# Reading a sheet current from one component of its stray field

A thin conductor carries a current density with two in-plane components, and a probe above it records one number per position. This guide shows when that one number per position is enough to recover both components. At each **Predict** prompt, cover the lines that follow and write down your own answer first.

## Premises and conventions

1. The current is steady and flows in the plane $z=0$. Its sheet density $\mathbf K(x,y)$, in amperes per metre, is free of divergence: $\partial_xK_x+\partial_yK_y=0$.
2. There are no other sources of field, and the permeability is $\mu_0$ everywhere.
3. The probe scans the plane at height $z>0$ and reports the signed projection $B_u=\mathbf u\cdot\mathbf B$ on a fixed unit vector $\mathbf u=(u_x,u_y,u_z)$.
4. Fourier transforms in the plane follow
$$f(\mathbf r)=\int\frac{d^2k}{(2\pi)^2}\,f(\mathbf k)\,e^{i\mathbf k\cdot\mathbf r},\qquad k=|\mathbf k|,\qquad \hat{\mathbf k}=\mathbf k/k .$$

All modes below have $k\neq0$, and the field of each mode decays away from the sheet.

## Step 1: One scalar for the current

**Predict.** Two components obey one constraint. How many free functions remain?

One remains. A divergence-free vector field in the plane can be written as $\mathbf K=\nabla\times(g\hat{\mathbf z})$, that is,
$$K_x=\partial_y g,\qquad K_y=-\partial_x g .$$
The divergence then vanishes because mixed derivatives commute. The function $g$ is measured in amperes. In Fourier space each derivative becomes a factor, so
$$\mathbf K(\mathbf k)=i\,(k_y,-k_x)\,g(\mathbf k),\qquad |\mathbf K(\mathbf k)|=k\,|g(\mathbf k)| .$$

## Step 2: One scalar for the field

Above the sheet there is no current, so $\nabla\times\mathbf B=0$ and we may write $\mathbf B=-\nabla\psi$. Since $\nabla\cdot\mathbf B=0$, the potential obeys Laplace's equation. For one Fourier mode this reads
$$\partial_z^2\psi(\mathbf k,z)=k^2\,\psi(\mathbf k,z).$$
The same argument holds below the sheet.

**Predict.** Which exponential survives on each side?

The decaying one:
$$\psi=A\,e^{-kz}\quad(z>0),\qquad \psi=A'\,e^{kz}\quad(z<0).$$
Taking the gradient above the sheet gives
$$B_z=kA\,e^{-kz},\qquad \mathbf B_\parallel=-i\mathbf k\,A\,e^{-kz}.$$
Dividing one by the other removes the unknown amplitude:
$$\boxed{\mathbf B_\parallel(\mathbf k,z)=-i\hat{\mathbf k}\,B_z(\mathbf k,z)}\qquad(z>0).$$
The three field components therefore carry a single scalar per mode. This relation did not use the form of the current.

## Step 3: Join the two scalars at the sheet

Two conditions connect the half-spaces. Gauss's law makes $B_z$ continuous, and Ampère's law fixes the jump of the in-plane field:
$$\hat{\mathbf z}\times(\mathbf B^+-\mathbf B^-)=\mu_0\mathbf K .$$

**Predict.** What does the continuity of $B_z$ say about $A'$?

Below the sheet $B_z=-kA'e^{kz}$. Equality at $z=0$ requires $A'=-A$. The in-plane field therefore reverses across the sheet, and its jump is $-2i\mathbf kA$. Since $\hat{\mathbf z}\times\mathbf k=(-k_y,k_x)$, Ampère's condition becomes
$$2iA\,(k_y,-k_x)=\mu_0\,i\,(k_y,-k_x)\,g .$$
Both components give $A=\mu_0g/2$, and hence
$$\boxed{B_z(\mathbf k,z)=\frac{\mu_0}{2}\,k\,g(\mathbf k)\,e^{-kz}} .$$

The factor $k$ comes from the derivative that turns $g$ into a current. The factor $e^{-kz}$ is the price of distance: a mode of short wavelength fades faster with height.

## Step 4: Tilt the sensor

**Predict.** The sensor axis is neither vertical nor horizontal. Must we measure again along another axis?

Insert the result of Step 2 into $B_u=u_zB_z+\mathbf u_\parallel\cdot\mathbf B_\parallel$:
$$B_u(\mathbf k,z)=D(\hat{\mathbf k})\,B_z(\mathbf k,z),\qquad D(\hat{\mathbf k})=u_z-i\,\hat{\mathbf k}\cdot\mathbf u .$$
The tilt multiplies each mode by a known complex number. Its size is
$$|D|=\sqrt{u_z^2+(\hat{\mathbf k}\cdot\mathbf u)^2}\;\ge\;|u_z| .$$
If $u_z\neq0$, the factor never vanishes and one component suffices. If the axis lies in the plane, $D=0$ for every $\mathbf k$ perpendicular to $\mathbf u$, and those modes are lost.

Solving for $g$ and returning to the current gives the reconstruction formula:
$$\boxed{\mathbf K(\mathbf k)=\frac{i\,(k_y,-k_x)}{k}\;\frac{2\,e^{kz}}{\mu_0\,D(\hat{\mathbf k})}\;B_u(\mathbf k,z)} .$$

## Step 5: Give the sensor a size

Now replace the point sensor by a horizontal pickup loop of radius $R$, with $\mathbf u=\hat{\mathbf z}$. Its flux divided by its area is the average of $B_z$ over a disc.

**Predict.** What does averaging do to a plane wave?

It multiplies the wave by the average of $e^{i\mathbf k\cdot\boldsymbol\rho}$ over the disc. The angular integral gives $2\pi J_0(k\rho)$, and $\int_0^X tJ_0(t)\,dt=XJ_1(X)$ then gives
$$P(k)=\frac{1}{\pi R^2}\int_0^R2\pi J_0(k\rho)\,\rho\,d\rho=\frac{2J_1(kR)}{kR}.$$
The reconstruction must also be divided by $P(k)$. This is possible away from the zeros of $P$, the first of which lies at $kR=3.83$. For a point sensor $P=1$, which is the case used from here on.

## Step 6: Decide where to stop

The formula contains $e^{kz}$, which amplifies errors in the data. Let each mode of the measured $B_u$ carry an independent error of zero mean and root-mean-square amplitude $n$, the same for all $\mathbf k$.

**Predict.** For one mode, is it better to reconstruct it or to set it to zero?

Compare the expected squared errors. Dropping the mode costs $|\mathbf K(\mathbf k)|^2$. Keeping it costs $\left[2n\,e^{kz}/(\mu_0|D|)\right]^2$, because the vector $i(k_y,-k_x)/k$ has unit length. By Parseval's theorem these costs add over the modes, so each mode can be judged by itself. Keeping it is better when
$$S(\mathbf k)=\frac{\mu_0\,|D|\,|\mathbf K(\mathbf k)|}{2n}\,e^{-kz}>1 .$$
The ratio $S$ is the signal-to-noise ratio of the mode, in amplitude. Suppose that the factor in front of $e^{-kz}$ never exceeds a number $S_0>1$. Then every mode worth keeping satisfies
$$\boxed{k<k_L=\frac{\ln S_0}{z}} .$$
Here $S_0$ refers to zero height, since the decay has been written separately. The limit grows with the logarithm of the signal but with the inverse of the height. Halving $z$ at fixed $S_0$ doubles $k_L$; to double it at fixed $z$, $S_0$ must be squared.

## Step 7: Specialise to a straight channel

Let a channel of width $w$ run along $y$ and carry a uniform density $K_0=I/w$ for $|x|<w/2$. Everything depends on $x$ alone, so one-dimensional transforms suffice, with $k$ now a signed number and $s=k/|k|$. With $\hat{\mathbf k}=s\hat{\mathbf x}$ the reconstruction formula becomes
$$K_y(k)=\frac{2\,e^{|k|z}}{\mu_0\,(u_x+i s u_z)}\,B_u(k,z),\qquad K_y(k)=I\,\frac{\sin(kw/2)}{kw/2}.$$

**Predict.** How could you check the signs without Fourier transforms?

Add up the fields of straight wires. By the Biot–Savart law, a wire at $x'$ with current $dI$ along $+y$ gives $B_x=\mu_0\,dI\,z/(2\pi d^2)$ and $B_z=-\mu_0\,dI\,(x-x')/(2\pi d^2)$, with $d^2=(x-x')^2+z^2$. Integration over the channel yields
$$B_u=\frac{\mu_0K_0}{2\pi}\left\{u_x\left[\arctan\frac{x_+}{z}-\arctan\frac{x_-}{z}\right]-\frac{u_z}{2}\ln\frac{x_+^2+z^2}{x_-^2+z^2}\right\},\qquad x_\pm=x\pm\frac w2 .$$
The inverse transform of the Fourier expression is
$$B_u=\frac{\mu_0}{2\pi}\int_0^\infty K_y(k)\,e^{-kz}\left[u_x\cos kx-u_z\sin kx\right]dk ,$$
and it gives the same field.

**The cutoff for sharp edges.** Take $u_y=0$, so that $|D|=1$. Since $|K_y(k)|\le I$, we may use $S_0=\mu_0I/(2n)$ in Step 6. The channel also satisfies $|K_y(k)|\le2I/(|k|w)$, which gives a second bound:
$$S(k)\le\frac{2S_0}{|k|w}\,e^{-|k|z}.$$
The right side falls with $|k|$ and reaches 1 at $k_e$, where $k_ez\,e^{k_ez}=2zS_0/w$. In terms of the Lambert function $W$,
$$k_e=\frac1z\,W\!\left(\frac{2zS_0}{w}\right).$$
Every mode beyond $k_e$ has $S<1$. We therefore keep the band $|k|<k_e$.

**What the cutoff does to the picture.** Inverting $K_y(k)$ over a band $|k|<k_c$ gives
$$K_c(x)=\frac{K_0}{\pi}\left[\operatorname{Si}(k_cx_+)-\operatorname{Si}(k_cx_-)\right],\qquad \operatorname{Si}(X)=\int_0^X\frac{\sin t}{t}\,dt .$$
Define the edge width $\delta$ as $K_0$ divided by the slope of $K_c$ at $x=-w/2$. Differentiation gives
$$\delta=\frac{\pi}{k_c}\left[1-\frac{\sin k_cw}{k_cw}\right]^{-1}.$$

**What the noise does to the picture.** Let the data be sampled at spacing $a$ over a length $L$, with independent errors of standard deviation $\sigma$. The sampled transform is $a\sum_jB_u(x_j)e^{-ikx_j}$. It contains $L/a$ errors, whose variances add to
$$n^2=a^2\,\frac La\,\sigma^2=aL\sigma^2 .$$
Outside this length, assume that field values are supplied at the same spacing without error. Parseval's theorem gives the expected integrated squared error of the current. Dividing by $L$ and taking the root gives
$$\Delta K=\frac{2\sigma}{\mu_0}\sqrt{a\int_{-k_c}^{k_c}\frac{dk}{2\pi}\,e^{2|k|z}}=\frac{2\sigma}{\mu_0}\sqrt{\frac{a\left(e^{2k_cz}-1\right)}{2\pi z}} .$$

## Numerical illustration: an NV sensor above a graphene channel

Treat a nitrogen-vacancy (NV) centre as a point sensor at $z=50$ nm above a graphene channel of width $w=1000$ nm. The remaining values are assumed parameters of the model:

- current $I=10$ µA, spread uniformly, so $K_0=10$ A/m;
- sensor axis $\mathbf u=(\sqrt2,0,1)/\sqrt3$;
- sampling step $a=10$ nm over $L=4000$ nm, with error $\sigma=100$ nT per point.

Above the middle of the channel the logarithm vanishes, and the sensor reads $B_u=4.80$ µT. The mode ratio at zero height is
$$S_0=\frac{\mu_0I}{2\sigma\sqrt{aL}}=314.$$

**Predict.** Will the general limit $k_L$ or the edge limit $k_e$ give the quieter map?

| Quantity | Band up to $k_L$ | Band up to $k_e$ |
|---|---|---|
| Cutoff (nm⁻¹) | 0.115 | 0.0504 |
| Edge width $\delta$ (nm) | 27.5 | 62.5 |
| Error $\Delta K$ (A/m) | 8.92 | 0.353 |

The edge limit does. At $k_L$ the error exceeds half of $K_0$; at $k_e$ it is below a tenth of $K_0$, at the cost of a wider edge.

The upper bound on the mode ratio $S$ is plotted against $|k|$ in its general form, $S_0e^{-|k|z}$, and in its sharp-edge form, $2S_0e^{-|k|z}/(|k|w)$, with $z=50$ nm, $w=1000$ nm and $S_0=314$ held fixed. The sharp-edge bound falls to 1 at $k_e$, well before the general bound does so at $k_L$. Between these two cutoffs the general bound still lies above 1, although the sharp-edge bound shows that no mode there is worth keeping.

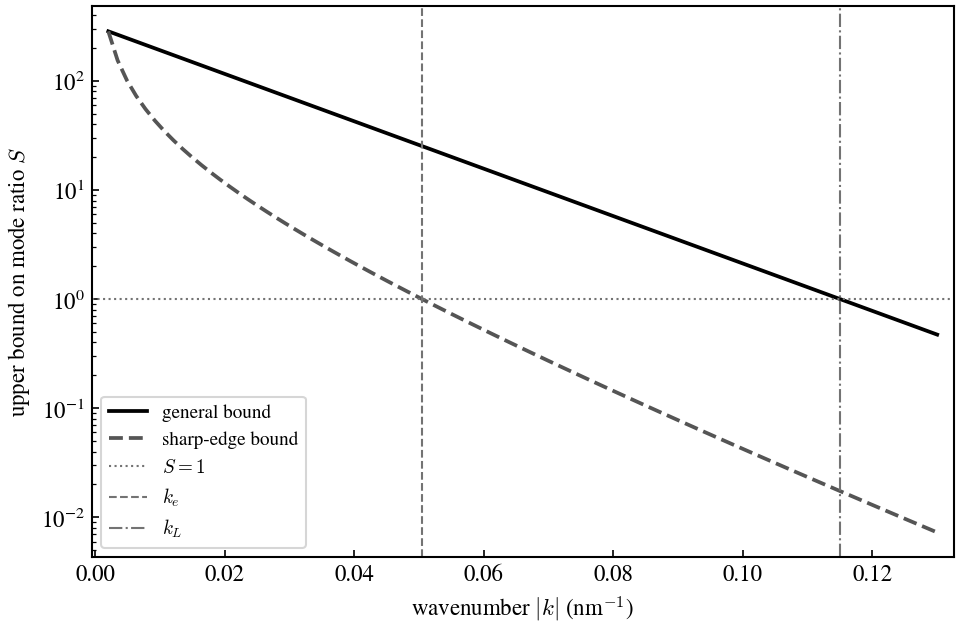

Sampling could still fold short waves into the band. By Poisson summation, the sampled transform is the sum of $B_u(k+2\pi m/a)$ over all integers $m$. For $|k|<k_e$, each unwanted term has a wavenumber of at least $2\pi/a-k_e$, so the bound of Step 7 limits its amplitude to 3.1 × 10⁻¹³ of the noise amplitude $n$.

With the band up to $k_e$, the noise-free reconstruction at mid-channel is
$$K_c(0)=\frac{2K_0}{\pi}\operatorname{Si}\!\left(\frac{k_ew}{2}\right)=9.75\ \text{A/m},$$
with an error of $\Delta K=0.353$ A/m averaged in the root-mean-square sense defined above. The model channel is thus recovered from one field component, with its edges drawn over 62.5 nm.